# Carrier profile, charge and currents of an insulated-gate bipolar transistor

In an n-channel insulated-gate bipolar transistor, a MOSFET channel feeds electrons into the wide n-type base of a PNP transistor. We seek the stored carriers, the two currents that result, and the way the PNP gain depends on current.

## Premises and conventions

The coordinate $x$ runs from $0$, the emitter (anode) edge of the neutral base, to $W$, its collector edge. Current is positive along $+x$, $q>0$ is the elementary charge and $A$ is the area.

1. The problem is one-dimensional, isothermal and steady.
2. The base is in high-level injection: the doping $N_D$ is dropped from charge neutrality, so $n=p$. The edge value $P_0=p(0)$ satisfies $P_0\gg N_D$ and $P_0\gg n_i$, where $n_i$ is the intrinsic concentration.
3. The mobilities $\mu_n,\mu_p$ are constant and obey the Einstein relation, so $b=\mu_n/\mu_p=D_n/D_p$.
4. Carriers recombine at the rate $p/\tau$ per unit volume, with constant $\tau$.
5. The p-type emitter is in low-level injection. Boltzmann statistics hold, $n_i$ is the same on both sides of the emitter junction, the quasi-Fermi levels are flat across it, and no recombination occurs inside it.
6. The reverse-biased collector junction imposes $p(W)=0$. The channel supplies the whole electron current at $x=W$, and the whole hole current there enters the collector.

## Step 1: Remove the electric field

With $n=p$ and $p'=dp/dx$, drift and diffusion give

$$I_n=qA(\mu_n pE+D_np'),\qquad I_p=qA(\mu_p pE-D_pp').$$

**Predict:** which combination of these currents does not depend on $x$?

It is the sum $I_T=I_n+I_p$, because in steady state no charge accumulates. Solving the sum for the product $pE$ gives

$$qA\,pE=\frac{I_T-qA(D_n-D_p)p'}{\mu_n+\mu_p}.$$

Insert this into $I_n$, using $\mu_n/(\mu_n+\mu_p)=b/(1+b)$:

$$I_n=\frac{b}{1+b}I_T+qA\left[D_n-\frac{b(D_n-D_p)}{1+b}\right]p'.$$

The bracket equals $(D_n+bD_p)/(1+b)$. Since $D_n=bD_p$, this is

$$D=\frac{2bD_p}{1+b}=\frac{2D_nD_p}{D_n+D_p},$$

the ambipolar diffusion coefficient. Therefore

$$I_n=\frac{b}{1+b}I_T+qAD\,p',\qquad I_p=\frac{1}{1+b}I_T-qAD\,p'.$$

The second formula follows from $I_p=I_T-I_n$.

## Step 2: Find the profile

Steady electron continuity reads $dI_n/dx=qA\,p/\tau$.

**Predict:** what happens to the term containing $I_T$ when you differentiate $I_n$?

It vanishes, because $I_T$ is constant. What remains is

$$p''=\frac{p}{L^2},\qquad L=\sqrt{D\tau}.$$

The functions $\sinh((W-x)/L)$ and $\sinh(x/L)$ are two independent solutions. The condition $p(W)=0$ removes the second, and $p(0)=P_0$ fixes the coefficient of the first:

$$\boxed{p(x)=P_0\,\frac{\sinh((W-x)/L)}{\sinh(W/L)}}$$

## Step 3: Add up the charge

The stored hole charge is

$$Q=qA\int_0^W p\,dx=qAP_0L\,\frac{\cosh(W/L)-1}{\sinh(W/L)}.$$

**Predict:** can the fraction be written as one hyperbolic function?

With $\cosh y-1=2\sinh^2(y/2)$ and $\sinh y=2\sinh(y/2)\cosh(y/2)$, it becomes $\tanh(y/2)$. Hence

$$\boxed{Q=qAP_0L\tanh\frac{W}{2L}}$$

## Step 4: Describe the emitter

Flat quasi-Fermi levels make the product $pn$ equal on the two sides of the emitter junction. On the base side it is $P_0^2$. If the emitter's hole concentration is $p_E$, its edge electron concentration is $P_0^2/p_E$, compared with $n_i^2/p_E$ in equilibrium.

**Predict:** does the electron current into the emitter grow as $P_0$ or as $P_0^2$?

In low-level injection the emitter's minority-carrier problem is linear, so the current is proportional to the excess $(P_0^2-n_i^2)/p_E$. Call the constant of proportionality, multiplied by $n_i^2/p_E$, the emitter electron saturation current $I_{sne}$. Then

$$I_n(0)=I_{sne}\left(\frac{P_0^2}{n_i^2}-1\right)\approx I_{sne}\frac{P_0^2}{n_i^2},$$

where the last form uses $P_0\gg n_i$. The sign is positive because electrons leaving the base move along $-x$.

## Step 5: Obtain the terminal current

The profile has the end slopes

$$p'(0)=-\frac{P_0}{L}\coth\frac WL,\qquad p'(W)=-\frac{P_0}{L\sinh(W/L)}.$$

Equating the transport and emitter expressions for $I_n(0)$ gives

$$\frac{b}{1+b}I_T-\frac{qADP_0}{L}\coth\frac WL=I_{sne}\frac{P_0^2}{n_i^2},$$

and therefore

$$\boxed{I_T=\left(1+\frac1b\right)\left[I_{sne}\frac{P_0^2}{n_i^2}+\frac{qADP_0}{L}\coth\frac WL\right]}$$

## Step 6: Obtain the channel current

**Predict:** at which end of the base must $I_n$ be evaluated to find the MOSFET current?

By premise 6 it is $x=W$. Substituting $I_T$ and $p'(W)$ gives

$$I_{MOS}=I_n(W)=I_{sne}\frac{P_0^2}{n_i^2}+\frac{qADP_0}{L}\left[\coth\frac WL-\frac{1}{\sinh(W/L)}\right].$$

The bracket is $(\cosh y-1)/\sinh y$ with $y=W/L$, which Step 3 reduced to $\tanh(y/2)$:

$$\boxed{I_{MOS}=I_{sne}\frac{P_0^2}{n_i^2}+\frac{qADP_0}{L}\tanh\frac{W}{2L}}$$

Since $D/L=L/\tau$, the last term is $Q/\tau$. The channel thus supplies the electrons injected into the emitter and those that recombine in the base.

## Step 7: Follow the gain

The collector hole current is $I_C=I_T-I_{MOS}$, and the PNP gain is $\beta=I_C/I_{MOS}$. Write $a=I_{sne}/n_i^2>0$ and $c=qAD/L$. One factor $P_0$ cancels:

$$\beta=\left(1+\frac1b\right)\frac{aP_0+c\coth y}{aP_0+c\tanh(y/2)}-1.$$

**Predict:** does $\beta$ rise or fall as $P_0$ grows?

Differentiate, using $\coth y-\tanh(y/2)=1/\sinh y$:

$$\frac{d\beta}{dP_0}=-\left(1+\frac1b\right)\frac{ac}{\sinh y\,[aP_0+c\tanh(y/2)]^2}<0.$$

Both terms of $I_T$ increase with $P_0$. At fixed $W$, the gain therefore falls as the current rises. The algebraic limits $P_0\to\infty$ and $P_0\to0$ bound it:

$$\frac1b<\beta<\frac1b+\frac{1+1/b}{\cosh y-1}.$$

The upper bound follows from $\sinh y\tanh(y/2)=\cosh y-1$.

## Numerical illustration

Consider a model device with a base width of 93 µm, base doping 2 × 10¹⁴ cm⁻³, area 0.1 cm² and high-level lifetime 7 µs. We assume that the whole base width is neutral, so $W$ equals it. Further assumed parameters are $D_n=$ 36 cm²/s, $D_p=$ 12 cm²/s, $I_{sne}=$ 6 × 10⁻¹⁴ A and $n_i=$ 10¹⁰ cm⁻³.

These give $b=$ 3.00, $D=$ 18.0 cm²/s, $L=$ 112 µm and $W/L=$ 0.829.

To find $P_0$ from a chosen $I_T$, set $I_b=bI_T/(1+b)$ and $C=c\coth y$. The terminal-current formula becomes $aP_0^2+CP_0-I_b=0$, whose positive root is

$$P_0=\frac{2I_b}{C+\sqrt{C^2+4aI_b}}.$$

**Predict:** if the total current rises from 1 A to 10 A, will the channel current rise by a smaller or a larger factor?

| Quantity | $I_T=$ 1 A | $I_T=$ 10 A |
|---|---:|---:|
| $P_0$ (cm⁻³) | 1.59 × 10¹⁶ | 8.47 × 10¹⁶ |
| $Q$ (C) | 1.12 × 10⁻⁶ | 5.97 × 10⁻⁶ |
| Emitter term $I_{sne}P_0^2/n_i^2$ (A) | 0.151 | 4.30 |
| Base recombination $Q/\tau$ (A) | 0.160 | 0.853 |
| $I_{MOS}$ (A) | 0.310 | 5.15 |
| $I_C$ (A) | 0.690 | 4.85 |
| $\beta$ | 2.22 | 0.941 |

The factor is larger: $I_{MOS}$ rises 16.6-fold while $I_T$ rises 10.0-fold.

At both currents $P_0$ exceeds ten times the doping. Because $p$ falls to zero at the collector, it drops below $N_D$ in a strip of width

$$\delta=L\,\operatorname{arsinh}\left[\frac{N_D}{P_0}\sinh\frac WL\right].$$

This is 1.31 µm at the lower current and 0.246 µm at the higher one, less than a fiftieth of the base in each case.

The model's gain falls from 2.22 to 0.941, between the bounds 0.333 and 4.00. At the higher current the emitter term exceeds base recombination, so most of the channel's electrons pass into the emitter.

The total current $I_T$ is varied along the logarithmic axis of the figure, which shows the gain $\beta$ of the model device with the base width fixed at 93 µm, the lifetime at 7 µs and the other parameters as above. The gain falls throughout the plotted range and stays between the two bounds, drawn as horizontal lines.

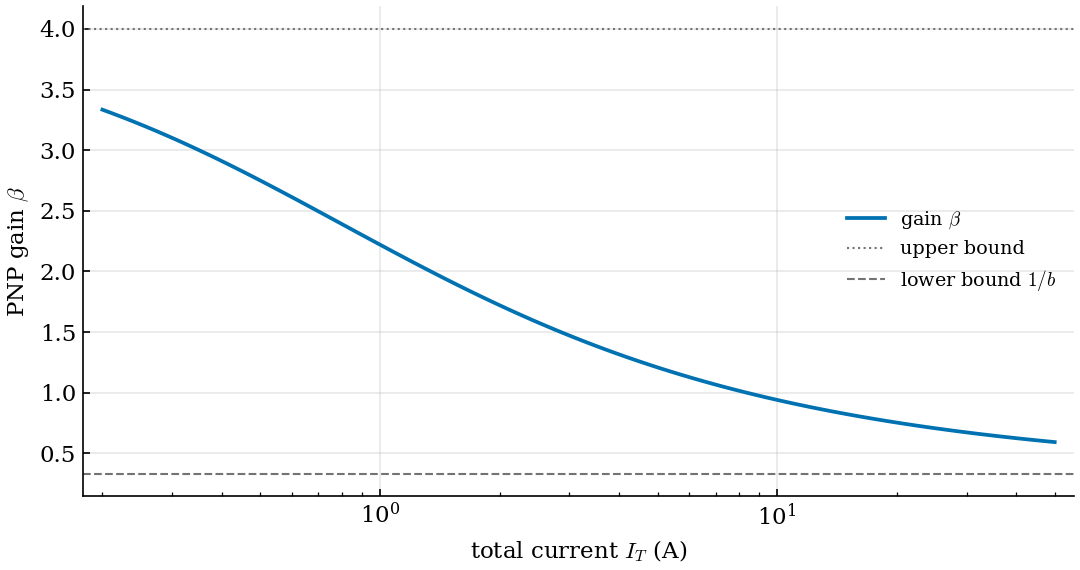

